# How do proton affinity and gas-phase basicity follow from partition functions, and when does symmetry fix their difference?

## Question

For a gas-phase base B, the proton affinity PA and the gas-phase basicity GB are defined as the standard enthalpy and the standard Gibbs energy of the reaction $\mathrm{BH^+\to B+H^+}$. I would like to derive both from partition functions.

1. Where does the $5RT/2$ in the temperature correction of PA come from, and what is the entropy of a bare proton?
2. Under what conditions may I replace $S(\mathrm{BH^+})-S(\mathrm B)$ by $R\ln(\sigma_{\mathrm B}/\sigma_{\mathrm{BH^+}})$, so that at a given temperature $\mathrm{PA}-\mathrm{GB}$ is a constant corrected by symmetry numbers?
3. Does that replacement work for $\mathrm{CO_2\to HOCO^+}$ if I model the base as linear and the ion as bent?

## Answer

The $5RT/2$ and the constant part of $\mathrm{PA}-\mathrm{GB}$ both come from the translation of the free proton. The symmetry rule is the leading term for a base that is heavy in the sense of section 6 and keeps its geometry, wavenumbers, electronic degeneracy and number of rotations on protonation, provided that the three new modes of the ion are stiff, $hc\tilde\nu'\gg kT$. A linear base that becomes a bent ion gains a rotation, and the entropy of that rotation exceeds the symmetry term. Each of these statements is derived below.

### 1. Premises and conventions

The reaction is

$$\mathrm{BH^+(g)\longrightarrow B(g)+H^+(g)},\qquad \mathrm{PA}=\Delta_rH^\circ,\qquad \mathrm{GB}=\Delta_rG^\circ .$$

All three species are at the same temperature $T$, and each has the standard pressure $p^\circ=1$ bar. Thermodynamic functions are molar, $k$ is Boltzmann's constant and $R=N_Ak$. The protonation entropy is defined without the free proton:

$$\Delta_pS=S^\circ(\mathrm{BH^+})-S^\circ(\mathrm B).$$

The premises are these.

- **P1.** Each species is an ideal gas, so interactions between particles, including Coulomb interactions, are absent from the standard state. The gas is dilute enough for Boltzmann counting. Translation is classical and separates from the internal motion.
- **P2.** B and BH⁺ each have one equilibrium structure and one populated electronic level, of degeneracy $g$. They rotate as rigid bodies and vibrate harmonically, and these energies add.
- **P3.** Rotation is classical: $T$ is large compared with every rotational temperature $\theta_i=\hbar^2/(2I_ik)$, where $I_i$ is a nonzero principal moment of inertia.
- **P4.** Every partition function is divided by the number of nuclear spin states of its species. The same nuclei stand on both sides of the reaction, so these factors cancel from PA and GB. The tabulated-style entropy $S^\circ$ used here therefore contains no nuclear spin term.

### 2. Enthalpy and entropy of one ideal gas

Let $\varepsilon_0$ be the energy of the lowest level of a particle of mass $m$, measured from a zero common to all three species. Define the internal partition function from that level,

$$z(T)=\sum_j e^{-(\varepsilon_j-\varepsilon_0)/kT},$$

where the sum runs over internal states. Translation in a volume $V$ contributes three Gaussian momentum integrals:

$$\frac{V}{h^3}\left(\int_{-\infty}^{\infty}e^{-p_x^2/2mkT}\,dp_x\right)^3=\frac{V}{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}} .$$

Since the energies add, the one-particle partition function is the product $q=(V/\Lambda^3)\,z\,e^{-\varepsilon_0/kT}$. Boltzmann counting, which requires $p\Lambda^3/kT\ll1$, gives $Q=q^N/N!$ for $N$ identical particles. With Stirling's formula for large $N$, the Helmholtz energy is

$$A=-kT\ln Q=-NkT\left[\ln\frac qN+1\right].$$

The pressure is $p=-\partial A/\partial V=NkT/V$, so $G=A+pV=-NkT\ln(q/N)$. Put $N=N_A$, $V/N=kT/p^\circ$ and $E_0=N_A\varepsilon_0$:

$$G^\circ=E_0-RT\ln\left[\frac{kT}{p^\circ\Lambda^3}\,z\right].\tag{1}$$

The factor $kT/(p^\circ\Lambda^3)$ is proportional to $T^{5/2}$. Differentiating at constant pressure, $S^\circ=-\partial G^\circ/\partial T$ gives

$$S^\circ=R\left[\ln\frac{kT}{p^\circ\Lambda^3}+\frac52\right]+R\left[\ln z+T\frac{d\ln z}{dT}\right].\tag{2}$$

In $H^\circ=G^\circ+TS^\circ$ the logarithms cancel, which leaves

$$[H-H_0]\equiv H^\circ(T)-E_0=\frac52RT+RT^2\frac{d\ln z}{dT}.\tag{3}$$

The last term is the mean internal excitation energy. Both terms vanish as $T\to0$, so $E_0$ is the enthalpy at zero temperature.

### 3. The proton

A bare proton has no electrons, no rotation and no vibration, and P4 removes its spin. Hence $z=1$. Equation (3) gives

$$[H-H_0](\mathrm{H^+})=\tfrac52RT,$$

of which $\tfrac32RT$ is kinetic energy and $RT$ is the $pV$ term. Equation (2) reduces to the Sackur–Tetrode formula,

$$S^\circ(\mathrm{H^+})=R\left\{\ln\left[\left(\frac{2\pi m_pkT}{h^2}\right)^{3/2}\frac{kT}{p^\circ}\right]+\frac52\right\}.\tag{4}$$

At $T$ = 298.15 K and 1 bar the parameter $p^\circ\Lambda^3/kT$ of the proton is 2.5 × 10⁻⁵, so the condition for Boltzmann counting is met. The values that enter below are

- $\tfrac52RT$ = 6.20 kJ/mol,
- $S^\circ(\mathrm{H^+})$ = 108.95 J/(K mol),
- $TS^\circ(\mathrm{H^+})$ = 32.48 kJ/mol.

### 4. Proton affinity and basicity

By definition $\mathrm{PA}=H^\circ(\mathrm B)+H^\circ(\mathrm{H^+})-H^\circ(\mathrm{BH^+})$. Split each enthalpy into $E_0$ and its thermal part. The three $E_0$ combine to

$$\mathrm{PA}(0)=E_0(\mathrm B)+E_0(\mathrm{H^+})-E_0(\mathrm{BH^+}),$$

and the thermal parts give

$$\boxed{\mathrm{PA}(T)=\mathrm{PA}(0)+\tfrac52RT+[H-H_0](\mathrm B)-[H-H_0](\mathrm{BH^+})}\tag{5}$$

Each of the two brackets contains a translational $\tfrac52RT$ of its own, and these two cancel. The explicit $\tfrac52RT$ remains because the reaction creates one additional free particle.

At fixed temperature $\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ$, so

$$\boxed{\mathrm{GB}=\mathrm{PA}-T\left[S^\circ(\mathrm{H^+})+S^\circ(\mathrm B)-S^\circ(\mathrm{BH^+})\right]}\tag{6}$$

or, in terms of the protonation entropy,

$$\mathrm{PA}-\mathrm{GB}=TS^\circ(\mathrm{H^+})-T\Delta_pS.\tag{7}$$

Equations (5) to (7) use P1 and P4, and need neither P2 nor P3. The binding energy $\mathrm{PA}(0)$ has dropped out of (7).

Replacing $p^\circ$ in (1) by a partial pressure $p$ gives the chemical potential $G^\circ+RT\ln(p/p^\circ)$. At equilibrium the chemical potential of BH⁺ equals the sum of those of B and H⁺, so GB fixes the dissociation constant:

$$K=\frac{p_{\mathrm B}\,p_{\mathrm{H^+}}}{p_{\mathrm{BH^+}}\,p^\circ}=e^{-\mathrm{GB}/RT}.\tag{8}$$

### 5. The internal partition functions

By P2, $z=g\,z_{\rm rot}\,z_{\rm vib}$. The logarithm is then a sum, and each factor contributes separately to (2) and (3). The electronic factor adds $R\ln g$ to the entropy and nothing to the thermal enthalpy.

**Rotation.** The kinetic energy is $\sum_iL_i^2/2I_i$, where the $L_i$ are the angular momentum components along the principal axes. In the classical phase-space integral each component gives a Gaussian factor $\sqrt{2\pi I_ikT}/h$. The integral over orientations gives $4\pi$ for the axis of a linear molecule. For a nonlinear molecule it gives $8\pi^2$, since a further angle of range $2\pi$ is needed.

Orientations that differ by a permutation of identical nuclei are the same configuration. The integral therefore counts each configuration $\sigma$ times, where the symmetry number $\sigma$ is the number of distinct permutations, the identity included, that proper rotations of the rigid molecule produce. Dividing by $\sigma$,

$$z_{\rm rot}^{\rm lin}=\frac1\sigma\,\frac{2IkT}{\hbar^2},\qquad z_{\rm rot}^{\rm nonlin}=\frac{\sqrt\pi}{\sigma}\left(\frac{2kT}{\hbar^2}\right)^{3/2}\sqrt{I_aI_bI_c}.\tag{9}$$

Both are proportional to $T^{f/2}$, with $f=2$ rotations for a linear molecule and $f=3$ for a nonlinear one. Equations (2) and (3) then give

$$H_{\rm rot}=\frac f2RT,\qquad S_{\rm rot}=R\left[\ln z_{\rm rot}+\frac f2\right].\tag{10}$$

The symmetry number thus contributes $-R\ln\sigma$ to the entropy and is absent from the enthalpy.

**Vibration.** A molecule of $n$ atoms has $3n-3-f$ normal modes. For a mode of wavenumber $\tilde\nu$ put $x=hc\tilde\nu/kT$. Its zero-point energy belongs to $E_0$, so its partition function is the geometric series

$$\sum_{v=0}^\infty e^{-vx}=\frac1{1-e^{-x}}.$$

Since $T\,dx/dT=-x$, the mode adds $RT\,u(x)$ to the enthalpy and $R\,s(x)$ to the entropy, where

$$u(x)=\frac{x}{e^x-1},\qquad s(x)=\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right).\tag{11}$$

From here on, unprimed quantities belong to B and primed ones to BH⁺. Let $D_e$ be the molar energy of B and a distant proton at rest, minus that of BH⁺, with each molecule at the minimum of its potential surface. Adding the zero-point energies gives

$$\mathrm{PA}(0)=D_e+\tfrac12N_Ahc\left(\sum_i\tilde\nu_i-\sum_j\tilde\nu_j'\right).\tag{12}$$

The thermal enthalpy of B to be used in (5) is

$$[H-H_0]=RT\left[\frac52+\frac f2+\sum_iu(x_i)\right],\tag{13}$$

and that of BH⁺ is the same expression with primes.

### 6. The protonation entropy and the symmetry estimate

Subtract (2) for B from (2) for BH⁺, with $m'=m+m_p$. In the translational part everything cancels except the mass dependence $\Lambda^{-3}\propto m^{3/2}$. Separating the symmetry numbers from the rest of the rotational entropy gives

$$\frac{\Delta_pS}{R}=\ln\frac{\sigma}{\sigma'}+\ln\frac{g'}{g}+\delta_{\rm tr}+\delta_{\rm rot}+\delta_{\rm vib},\tag{14}$$

with

$$\delta_{\rm tr}=\frac32\ln\left(1+\frac{m_p}{m}\right),\qquad \delta_{\rm vib}=\sum_js(x_j')-\sum_is(x_i),$$

$$\delta_{\rm rot}=\ln\frac{\sigma'z_{\rm rot}'}{\sigma z_{\rm rot}}+\frac{f'-f}{2}.$$

The symmetry estimate keeps the first term of (14). To find when that is justified, we bound the three $\delta$ terms.

**Translation.** From $\ln(1+y)\le y$,

$$0<\delta_{\rm tr}\le\frac{3m_p}{2m}.$$

**Rotation.** Here we need one more premise.

- **P5.** The nuclei of B keep their relative positions on protonation. The proton is attached at a position $\mathbf r$, of length $r$, measured from the centre of mass of B.

The centre of mass then moves by $(m_p/m')\mathbf r$, and the proton lies at $(m/m')\mathbf r$ from the new centre. By the parallel-axis theorem, the base and the proton each add a multiple of the tensor $r^2\mathbf 1-\mathbf r\mathbf r^{\mathsf T}$ to the inertia tensor. The two coefficients sum to the reduced mass:

$$m\left(\frac{m_p}{m'}\right)^2+m_p\left(\frac{m}{m'}\right)^2=\frac{m\,m_p}{m+m_p}\equiv\mu .$$

Therefore

$$\mathbf I'=\mathbf I+\mu\left(r^2\mathbf 1-\mathbf r\mathbf r^{\mathsf T}\right).\tag{15}$$

The added tensor has the eigenvalues $0$, $\mu r^2$ and $\mu r^2$. By Weyl's inequality for the eigenvalues of a sum of symmetric matrices, each ordered principal moment rises by an amount between $0$ and $\mu r^2$. For a nonlinear base $f=f'=3$, and (9) gives

$$0\le\delta_{\rm rot}=\frac12\ln\frac{I_a'I_b'I_c'}{I_aI_bI_c}\le\frac{\mu r^2}{2}\left(\frac1{I_a}+\frac1{I_b}+\frac1{I_c}\right).$$

For a linear base protonated on its axis $f=f'=2$, and $\delta_{\rm rot}=\ln(1+\mu r^2/I)\le\mu r^2/I$.

**Vibration.** When $f'=f$, the added atom brings three additional modes. If the modes of B keep their wavenumbers, their entropies cancel and $\delta_{\rm vib}$ is the sum of $s(x')$ over the three new modes. Because $-\ln(1-e^{-x})=\ln[1+1/(e^x-1)]\le1/(e^x-1)$, each of them obeys

$$0<s(x')\le\frac{x'+1}{e^{x'}-1},$$

which tends to zero as $x'$ grows.

**Result.** Under P1 to P5, suppose that

1. the number of rotations and the electronic degeneracy are unchanged, $f'=f$ and $g'=g$;
2. the base is heavy, meaning that $m_p\ll m$ and that $\mu r^2$ is small compared with each nonzero principal moment of B;
3. the modes of B keep their wavenumbers, and the three new modes have $hc\tilde\nu'\gg kT$.

Then the electronic term of (14) is zero, and each $\delta$ is bounded by a quantity that vanishes in the stated limit. The symmetry term depends on none of the small parameters. To leading order,

$$\boxed{\Delta_pS\simeq R\ln\frac{\sigma_{\mathrm B}}{\sigma_{\mathrm{BH^+}}},\qquad \mathrm{PA}-\mathrm{GB}\simeq TS^\circ(\mathrm{H^+})-RT\ln\frac{\sigma_{\mathrm B}}{\sigma_{\mathrm{BH^+}}}}\tag{16}$$

At 298.15 K and 1 bar, $\mathrm{PA}-\mathrm{GB}$ is therefore 32.5 kJ/mol minus 2.48 kJ/mol times the logarithm of the ratio of symmetry numbers. If protonation lowers the symmetry number, $\Delta_pS$ is positive and GB is raised at fixed PA.

### 7. A linear base that becomes a bent ion

This case violates condition 1, since $f=2$ and $f'=3$. Of the three degrees of freedom that the proton brings, two become vibrations and one becomes a rotation. Equation (14) still holds, and we evaluate its rotational term.

Put the base along the first coordinate axis, so that $\mathbf I=\mathrm{diag}(0,I,I)$. Put the proton at $\mathbf r=(X,Y,0)$ with $Y\ne0$. Equation (15) becomes

$$\mathbf I'=\begin{pmatrix}\mu Y^2&-\mu XY&0\\-\mu XY&I+\mu X^2&0\\0&0&I+\mu r^2\end{pmatrix}.\tag{17}$$

The determinant of the upper block is $\mu Y^2(I+\mu X^2)-\mu^2X^2Y^2=\mu Y^2I$. The product of the principal moments is the full determinant:

$$I_a'I_b'I_c'=\mu Y^2\,I\,(I+\mu r^2).$$

Insert this in the nonlinear form of (9) and divide by the linear form for B:

$$\frac{\sigma'z_{\rm rot}'}{\sigma z_{\rm rot}}=\sqrt{\frac{\pi T}{\theta_H}}\,\sqrt{1+\frac{\mu r^2}{I}},\qquad \theta_H=\frac{\hbar^2}{2\mu Y^2k}.$$

With $(f'-f)/2=\tfrac12$ the rotational term is

$$\delta_{\rm rot}=\frac12\ln\left(1+\frac{\mu r^2}{I}\right)+\delta_{\rm ax},\qquad \delta_{\rm ax}=\frac12\left[1+\ln\frac{\pi T}{\theta_H}\right].\tag{18}$$

The first part vanishes for a heavy base, as before. The axial part $\delta_{\rm ax}$ belongs to the new rotation, in which the proton circles the axis of the base. It stays finite however heavy the base is, because $\mu\to m_p$.

It also exceeds the symmetry term. The smallest eigenvalue of a symmetric matrix is no larger than any diagonal element, so $I_a'\le\mu Y^2$ and $\theta_H\le\theta_a'$. By P3, $T>\theta_a'$, and hence

$$\delta_{\rm ax}>\tfrac12(1+\ln\pi)>\ln2 .$$

A linear base has $\sigma\le2$, and $\sigma'\ge1$, so $\ln(\sigma/\sigma')$ is at most $\ln2$. For a heavy base with $g'=g$, unchanged wavenumbers and two stiff new modes, the leading-order result that replaces (16) is

$$\mathrm{PA}-\mathrm{GB}\simeq TS^\circ(\mathrm{H^+})-RT\left[\ln\frac{\sigma}{\sigma'}+\delta_{\rm ax}\right].\tag{19}$$

### 8. Numerical illustration: a model of CO₂ → HOCO⁺

Take $T$ = 298.15 K and 1 bar, with masses of 12 amu for carbon and 16 amu for each oxygen. The following are assumed, round parameters of a model, and the results are the model's.

- **Base.** It is a linear, symmetric O–C–O with an assumed bond length $d$ = 1.2 Å, and this assumed shape has the symmetry number $\sigma$ = 2. Its four assumed wavenumbers are 650 (twice), 1350 and 2350 cm⁻¹.
- **Ion.** The O–C–O frame is unchanged. The proton is bound to one oxygen at an assumed distance $\ell$ = 1.0 Å and an assumed C–O–H angle $\varphi$ = 120°, and this assumed shape has the symmetry number $\sigma'$ = 1. Its six assumed wavenumbers are 550, 600, 1000, 1250, 2400 and 3400 cm⁻¹.
- **Electronic levels.** We assume $g=g'=1$ and $D_e$ = 560 kJ/mol.

**Rotational constants.** The base has $I=2m_{\rm O}d^2$ = 46.08 amu Å². The proton sits at $X=d-\ell\cos\varphi$ = 1.70 Å and $Y=\ell\sin\varphi$ = 0.866 Å, and $\mu$ = 0.985 amu. The eigenvalues of (17) are 0.695, 48.97 and 49.66 amu Å². The highest rotational temperature is $\theta_a'$ = 34.9 K, so $T/\theta_a'$ = 8.5. The temperature in (18) is $\theta_H$ = 32.8 K.

**Proton affinity.** The zero-point energies are 29.91 kJ/mol for the base and 55.03 kJ/mol for the ion. Equation (12) gives $\mathrm{PA}(0)$ = 534.9 kJ/mol. By (13), $[H-H_0]$ is 9.41 kJ/mol for the base and 10.97 kJ/mol for the ion. Adding the proton's 6.20 kJ/mol as in (5) gives

**PA = 539.5 kJ/mol.**

**Protonation entropy.** The terms of (14), with $\delta_{\rm rot}$ split as in (18), are:

| Term | Contribution to $\Delta_pS$, J/(K mol) | Contribution to $T\Delta_pS$, kJ/mol |
|---|---|---|
| Symmetry, $\ln 2$ | 5.76 | 1.72 |
| Translation, $\delta_{\rm tr}$ | 0.28 | 0.08 |
| Growth of the existing moments | 0.31 | 0.09 |
| New rotation, $\delta_{\rm ax}$ | 18.09 | 5.39 |
| Vibration, $\delta_{\rm vib}$ | 1.49 | 0.44 |
| Total | 25.93 | 7.73 |

**Basicity.** Equation (7) gives $\mathrm{PA}-\mathrm{GB}$ = 24.7 kJ/mol, so

**GB = 514.8 kJ/mol.**

The successive estimates of the difference compare as follows:

| Terms kept | $\mathrm{PA}-\mathrm{GB}$, kJ/mol |
|---|---|
| Free proton | 32.5 |
| Proton and symmetry, equation (16) | 30.8 |
| Proton, symmetry and new rotation, equation (19) | 25.4 |
| All terms of (14) | 24.7 |

In this model the new rotation contributes more than three times as much entropy as the change of symmetry number. At fixed PA, the symmetry estimate (16) puts GB too low by 6.0 kJ/mol, which by (8) makes the dissociation constant too large by a factor of 11. Equation (19), which includes the new rotation, comes within 0.6 kJ/mol of the model's full result.

The symmetry estimate $R\ln 2$ lies far below the model's full protonation entropy at every temperature shown, and adding the new rotation, $R\delta_{\rm ax}$, closes most of the gap. The curves give $\Delta_pS$ against $T$ with the assumed geometry, symmetry numbers and wavenumbers held fixed, and the vertical line marks the 298.15 K of the tables. The remaining difference between the two upper curves grows on heating, because the ion's additional vibrations become excited and $\delta_{\rm vib}$ increases.

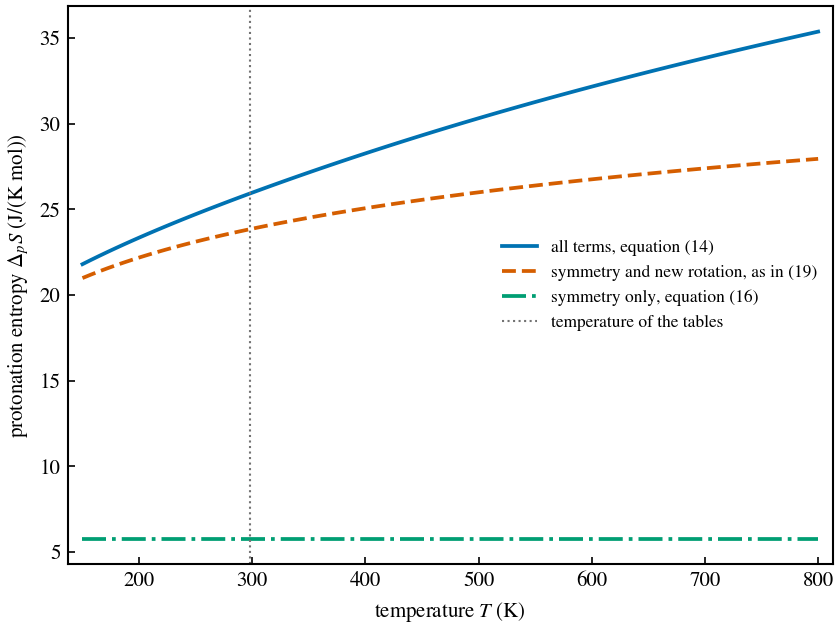

